BLOCK FACTORISATION OF F AND G IN SYMMETRY COORDINATES

1. STATEMENT

Let R be a column of internal displacement coordinates of a molecule, F its force-constant matrix and G its inverse kinetic matrix. Let S = U R be symmetry coordinates whose rows are built with the projection operators of section 4. Label each row of U by a species Γ, a copy number a and a partner row i, with i = 1 … d_Γ, where d_Γ is the dimension of Γ. Then U is orthogonal, and

(U F Uᵀ)_(Γai),(Γ'bj) = δ_ΓΓ' δ_ij F^Γ_ab,
(U G Uᵀ)_(Γai),(Γ'bj) = δ_ΓΓ' δ_ij G^Γ_ab.

Both matrices are block diagonal by species and by row. The blocks F^Γ and G^Γ do not depend on i, so partner rows have identical blocks. The secular determinant factorises:

det(G F − λ1) = Π_Γ [det(G^Γ F^Γ − λ1)]^(d_Γ).

Two consequences, with λ = ω² and ω the angular frequency:

Tetrahedral XY4: λ(A1) = (f_r + 3 f_rr)/m_Y.
Bent symmetric XY2: λ(B2) = (f_r − f_rr) [1/m_Y + (1 − cos α)/m_X].

Here f_r is the diagonal stretching constant, f_rr the constant coupling two stretches, α the equilibrium bond angle, and m_X, m_Y are the atomic masses.

2. PREMISES AND CONVENTIONS

(a) The atoms make small displacements from equilibrium, collected in the Cartesian column x. M is the diagonal mass matrix. The kinetic energy is ½ ẋᵀ M ẋ.

(b) The internal coordinates are linear in the displacements, R = B x. The potential energy is harmonic, V = ½ Rᵀ F R, with F real and symmetric. The coordinates may be linearly dependent.

(c) G = B M⁻¹ Bᵀ.

(d) The point group has h elements g. Each g acts on displacements by an orthogonal matrix C(g), which rotates or reflects the displacement vectors and carries them to equivalent atoms. Equivalent atoms have equal masses, so C(g) commutes with M. The energy is invariant: V(C(g)x) = V(x).

(e) The set R is closed under the group: B C(g) = D(g) B. The matrices D(g) permute the coordinates, possibly with signs. They are therefore orthogonal, and they form a representation.

(f) Every species Γ of the group has been given fixed real orthogonal matrices Γ(g) that are irreducible over the complex numbers. Different species are inequivalent.

Premise (f) holds for both groups used below. The species of C2v are one-dimensional with characters ±1. For Td, A1 is the trivial species and A2 is the determinant of the Cartesian matrices. E comes from the permutations of the three coordinate axes after their invariant sum is removed, T2 is the Cartesian vector, and T1 = A2 × T2. All of these are real, and 1 + 1 + 4 + 9 + 9 = 24 = h shows that the list is complete.

3. EQUATION OF MOTION AND INVARIANCE

Newton's equation is M ẍ = −Bᵀ F B x. A harmonic motion with amplitude column X and λ = ω² obeys

M⁻¹ Bᵀ F B X = λ X.

Multiplication by B from the left gives G F Y = λ Y with Y = B X. For λ ≠ 0 the column Y is not zero, because Y = 0 would give λX = 0. Conversely, if G F Y = λY with λ ≠ 0, then X = M⁻¹ Bᵀ F Y/λ satisfies B X = Y and the Cartesian equation. The nonzero eigenvalues of G F are therefore the nonzero squared frequencies, with the same multiplicities. A zero eigenvalue produced by a linear dependence among the coordinates is not a vibration.

Invariance of G. Since C commutes with M and is orthogonal,

D G Dᵀ = D B M⁻¹ Bᵀ Dᵀ = B C M⁻¹ Cᵀ Bᵀ = B M⁻¹ Bᵀ = G.

Hence D(g) G = G D(g).

Invariance of F. From V(Cx) = V(x) and B C = D B,

xᵀ Bᵀ Dᵀ F D B x = xᵀ Bᵀ F B x for every x and g.

Thus F may be replaced by its group average (1/h) Σ_g D(g)ᵀ F D(g) without any change of V. The average satisfies Dᵀ F D = F, because multiplication by a group element merely reorders the sum. From here on F denotes this invariant matrix, and D(g) F = F D(g).

4. PROJECTION OPERATORS AND THE MATRIX U

Orthogonality relation. For any matrix Z of fitting size, form

Q = Σ_g Γ(g) Z Γ'(g)ᵀ.

Reordering the sum gives Γ(g) Q = Q Γ'(g) for each g. By Schur's lemma Q = 0 if Γ and Γ' differ, and Q = q1 if they are the same species. In the second case the trace gives q d_Γ = h tr Z. Let Z have the single nonzero element Z_jl = 1. Then

Σ_g Γ_ij(g) Γ'_kl(g) = (h/d_Γ) δ_ΓΓ' δ_ik δ_jl.

Definition. The projection and transfer operators are

P^Γ_ij = (d_Γ/h) Σ_g Γ_ij(g) D(g).

They have four properties.

(i) D(g) P^Γ_ij = Σ_k Γ_ki(g) P^Γ_kj. To see this, replace the summation element g' by g⁻¹g'' and use Γ_ik(g⁻¹) = Γ_ki(g).

(ii) P^Γ_ij P^Γ'_kl = δ_ΓΓ' δ_jk P^Γ_il. Insert the definition of the left factor, apply (i) to the right factor, and use the orthogonality relation.

(iii) (P^Γ_ij)ᵀ = P^Γ_ji. This follows from D(g)ᵀ = D(g⁻¹) and Γ_ij(g⁻¹) = Γ_ji(g).

(iv) Σ_Γ Σ_i P^Γ_ii = 1. The left side equals (1/h) Σ_g [Σ_Γ d_Γ χ^Γ(g)] D(g), with χ^Γ the character. By the column orthogonality of characters the bracket is h for the identity and zero for every other element.

Construction. For each Γ choose orthonormal columns u_Γa1 that span the image of P^Γ_11. Define their partners by

u_Γai = P^Γ_i1 u_Γa1.

The rows of U are the transposes of these columns.

Orthonormality. By (ii) and (iii),

u_Γaiᵀ u_Γ'bj = u_Γa1ᵀ P^Γ_1i P^Γ'_j1 u_Γ'b1 = δ_ΓΓ' δ_ij u_Γa1ᵀ u_Γb1 = δ_ΓΓ' δ_ij δ_ab.

Completeness. For any column v, properties (iv) and (ii) give v = Σ_Γ Σ_i P^Γ_i1 (P^Γ_1i v). Since P^Γ_1i v = P^Γ_11 P^Γ_1i v, it lies in the image of P^Γ_11. Thus v is a combination of the columns u_Γai, and U is square and orthogonal.

Recognition rule. Property (i) gives D(g) u_Γai = Σ_k Γ_ki(g) u_Γak. Conversely, let orthonormal columns u_Γai obey this transformation law. Then

P^Γ_i1 u_Γa1 = (d_Γ/h) Σ_g Γ_i1(g) Σ_k Γ_k1(g) u_Γak = u_Γai,

so they have the form required by the construction. Symmetry coordinates may therefore be written down directly, provided that all copies of a species transform with the same matrices Γ(g).

5. PROOF OF THE FACTORISATION

Let A be F or G. It commutes with each D(g), hence with each P^Γ_ij. Therefore

u_Γaiᵀ A u_Γ'bj
= u_Γa1ᵀ P^Γ_1i A P^Γ'_j1 u_Γ'b1
= u_Γa1ᵀ A P^Γ_1i P^Γ'_j1 u_Γ'b1
= δ_ΓΓ' δ_ij u_Γa1ᵀ A u_Γb1.

The last factor defines A^Γ_ab and contains no i. This proves both block formulas of section 1.

Because UᵀU = 1,

U G F Uᵀ = (U G Uᵀ)(U F Uᵀ).

The product has the blocks G^Γ F^Γ, each repeated d_Γ times. The determinant of a block-diagonal matrix is the product of the determinants of its blocks, which proves the factorised secular equation. ∎

6. COORDINATES FOR EQUAL BONDS AT ONE CENTRE

Let e_i be the unit vector from X to Y_i at equilibrium, r₀ the common bond length, and w_i the displacement of Y_i minus that of X. The stretch is

r_i = e_i · w_i.

Let θ be the equilibrium angle between bonds i and j. The first-order change of e_i is [w_i − e_i(e_i · w_i)]/r₀. Differentiating cos θ = e_i · e_j then gives r₀ times the change of the angle:

φ_ij = t_ij · w_i + t_ji · w_j, t_ij = (cos θ e_i − e_j)/sin θ.

The vector t_ij has unit length and is perpendicular to e_i. All coordinates now have the dimension of length, and all force constants have the dimension of force per length.

Write a coordinate as Σ_A b_A · x_A, where A runs over the atoms. For two coordinates with vectors b_A and b'_A, premise (c) reads

G = Σ_A b_A · b'_A/m_A.

Since the coordinates depend on the w_i, the vector at the centre is b_X = −Σ_i b_i, summed over the Y atoms. For two stretches this gives

G(r_i, r_j) = δ_ij/m_Y + e_i · e_j/m_X.

7. TETRAHEDRAL XY4

Geometry. Take

e_1 = (1, 1, 1)/√3, e_2 = (1, −1, −1)/√3,
e_3 = (−1, 1, −1)/√3, e_4 = (−1, −1, 1)/√3.

Their sum is zero, cos θ = −1/3 and sin θ = 2√2/3. The 24 elements of Td realise all permutations of the four bonds. F therefore has seven independent constants:

f_r: a stretch with itself; f_rr: two different stretches;
f_rφ: a stretch and an angle containing that bond; f'_rφ: a stretch and an angle not containing it;
f_φ: an angle with itself; f_φφ: two angles sharing one bond; f'_φφ: two angles sharing no bond.

Symmetry coordinates. The four stretches and six angles yield

A1: S_1 = ½(r_1 + r_2 + r_3 + r_4),
A1: S_2 = (φ_12 + φ_34 + φ_13 + φ_24 + φ_14 + φ_23)/√6,
E: S_a = (2φ_12 + 2φ_34 − φ_13 − φ_24 − φ_14 − φ_23)/√12,
E: S_b = ½(φ_13 + φ_24 − φ_14 − φ_23),
T2, row x: ½(r_1 + r_2 − r_3 − r_4) and (φ_12 − φ_34)/√2,
T2, row y: ½(r_1 − r_2 + r_3 − r_4) and (φ_13 − φ_24)/√2,
T2, row z: ½(r_1 − r_2 − r_3 + r_4) and (φ_14 − φ_23)/√2.

These ten rows are orthonormal. The A1 rows are invariant. The sums φ_12 + φ_34, φ_13 + φ_24 and φ_14 + φ_23 are permuted like the three coordinate axes, so the two combinations orthogonal to their total belong to E.

The vectors Σ_i r_i e_i and Σ_(i<j) φ_ij (e_i + e_j) rotate with the molecule. Their components are proportional to the three T2 stretching and the three T2 bending coordinates. Both copies therefore transform with the same Cartesian matrices, and the recognition rule applies.

Block A1. For S_1 the vectors are b_i = ½e_i and b_X = −½ Σ_i e_i = 0. Hence

G_11 = 4 · ¼/m_Y = 1/m_Y.

For S_2 the vector at Y_1 is

(t_12 + t_13 + t_14)/√6 = [3 cos θ e_1 − (e_2 + e_3 + e_4)]/(√6 sin θ) = (−e_1 + e_1)/(√6 sin θ) = 0.

The other Y atoms follow by symmetry, and then b_X = 0. Thus S_2 vanishes for every displacement: it is the linear dependence among the ten coordinates. It follows that G_12 = G_22 = 0.

Each of the four stretches couples to itself by f_r and to three others by f_rr, so

F_11 = ¼ · 4(f_r + 3f_rr) = f_r + 3f_rr.

The other elements are F_12 = √6(f_rφ + f'_rφ) and F_22 = f_φ + 4f_φφ + f'_φφ. The product G^A1 F^A1 has the rows (F_11/m_Y, F_12/m_Y) and (0, 0). Its eigenvalues are F_11/m_Y and 0. The zero belongs to the linear dependence, and the vibration has

λ(A1) = (f_r + 3f_rr)/m_Y.

The angle constants cancel from this eigenvalue. By section 3 the Cartesian amplitude is proportional to M⁻¹ times the vectors b of S_1. The four Y atoms move radially with equal amplitudes and the centre stays at rest, so m_X is absent.

Block E. For S_b the vector at Y_1 is ½(t_13 − t_14) = ½(e_4 − e_3)/sin θ. Its square is ¼ · (8/3)/(8/9) = ¾. The four Y atoms contribute 3/m_Y. The relation

t_ij + t_ji = −√2(e_i + e_j)

shows that b_X is proportional to (e_1 + e_3 + e_2 + e_4) − (e_1 + e_4 + e_2 + e_3) = 0. Therefore G^E = 3/m_Y. Direct summation gives F^E = f_φ − 2f_φφ + f'_φφ. The partner S_a has the same values by section 5, and

λ(E) = 3(f_φ − 2f_φφ + f'_φφ)/m_Y, twice.

Block T2. In row x the stretching coordinate has b_i = ±½e_i and b_X = −(2/√3)(1, 0, 0). The bending coordinate has four vectors of square ½ on the Y atoms and b_X = (4/√3)(1, 0, 0). On each Y atom the stretching and bending vectors are perpendicular. Thus

G_11 = 1/m_Y + 4/(3m_X),
G_12 = −8/(3m_X),
G_22 = 2/m_Y + 16/(3m_X),

and summation over the force constants gives

F_11 = f_r − f_rr,
F_12 = √2(f_rφ − f'_rφ),
F_22 = f_φ − f'_φφ.

Rows y and z have the same two matrices. The ten-dimensional problem has become one A1 block with a redundant coordinate, one number for E used twice, and one 2 × 2 block for T2 used three times.

8. BENT SYMMETRIC XY2

Place the molecule in the yz plane with its twofold axis along z. In this convention B2 changes sign under the twofold rotation and under reflection in the xz plane, and is unchanged by reflection in the molecular plane. The coordinates are r_1, r_2 and φ = φ_12, with θ = α and 0 < α < π. The rotation exchanges r_1 and r_2 and leaves φ unchanged. Projection gives

A1: (r_1 + r_2)/√2 and φ,
B2: (r_1 − r_2)/√2.

For the B2 coordinate,

G^B2 = G(r_1, r_1) − G(r_1, r_2) = 1/m_Y + (1 − cos α)/m_X,
F^B2 = f_r − f_rr.

The coupling of φ to the two stretches is equal by symmetry and cancels in the difference. The B2 block is one-dimensional, so its eigenvalue is the product

λ(B2) = (f_r − f_rr) [1/m_Y + (1 − cos α)/m_X].

For the A1 pair, b_X of the angle coordinate is (1 − cos α)(e_1 + e_2)/sin α. With |e_1 + e_2|² = 2(1 + cos α), the block is

G_11 = 1/m_Y + (1 + cos α)/m_X,
G_12 = −√2 sin α/m_X,
G_22 = 2/m_Y + 2(1 − cos α)/m_X.

Its force-constant block has F_11 = f_r + f_rr, F_12 = √2 f_rφ and F_22 = f_φ. The two A1 frequencies are the roots of this 2 × 2 problem.

9. NUMERICAL ILLUSTRATION: BREATHING MODE OF CH4

A CH4 molecule of a process gas is represented by the harmonic tetrahedral model of section 7. The given masses are m_Y = 1.00783 amu for hydrogen and m_X = 12 amu for carbon. The force constants are assumed model parameters:

f_r = 500 N/m, f_rr = 5 N/m.

The breathing coordinate is S_1 = ½(r_1 + r_2 + r_3 + r_4). Its force constant is

F_11 = f_r + 3f_rr = 515.0 N/m.

The squared angular frequency and the angular frequency are

λ(A1) = F_11/m_Y = 3.077 × 10²⁹ s⁻²,
ω = √λ(A1) = 5.547 × 10¹⁴ rad/s.

With c the speed of light, the wavenumber is

ω/(2πc) = 2945 cm⁻¹.

For comparison, the 15 × 15 mass-weighted Cartesian force matrix is diagonalised without symmetry coordinates. This needs two further assumed constants, f_φ = 50 N/m and f_rφ = 20 N/m; the remaining three constants are set to zero. The eigenvalue belonging to the breathing mode gives 2945 cm⁻¹, in agreement with the one-dimensional A1 result. The wavenumber is that of the model with the assumed constants.

Which vibrations of the tetrahedral model feel the mass of the central atom? The wavenumbers of all its modes are plotted against m_X, with m_Y = 1.00783 amu, f_r = 500 N/m, f_rr = 5 N/m, f_φ = 50 N/m and f_rφ = 20 N/m held fixed and the remaining three constants zero. The A1 and E lines are flat, whereas both T2 wavenumbers fall as m_X grows, and the upper one drops below the breathing mode at a mass larger than that of carbon.

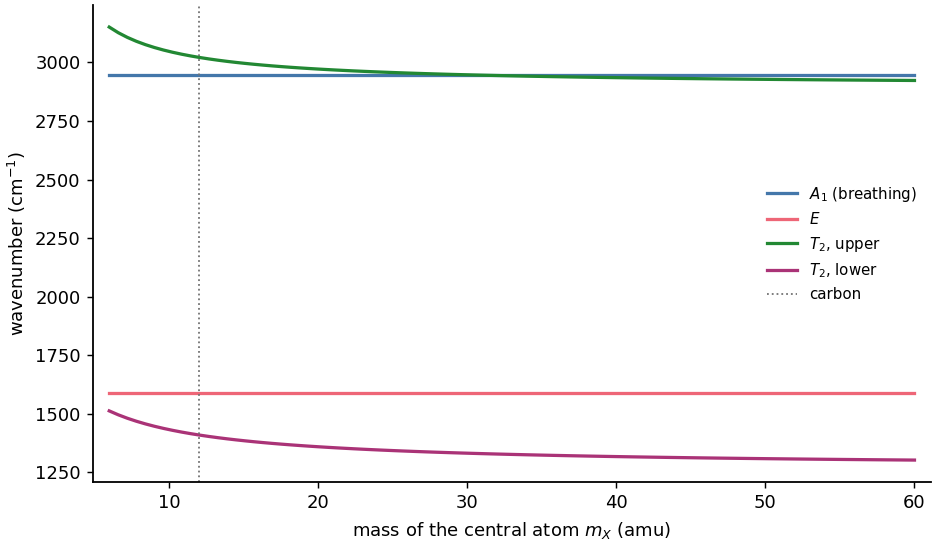

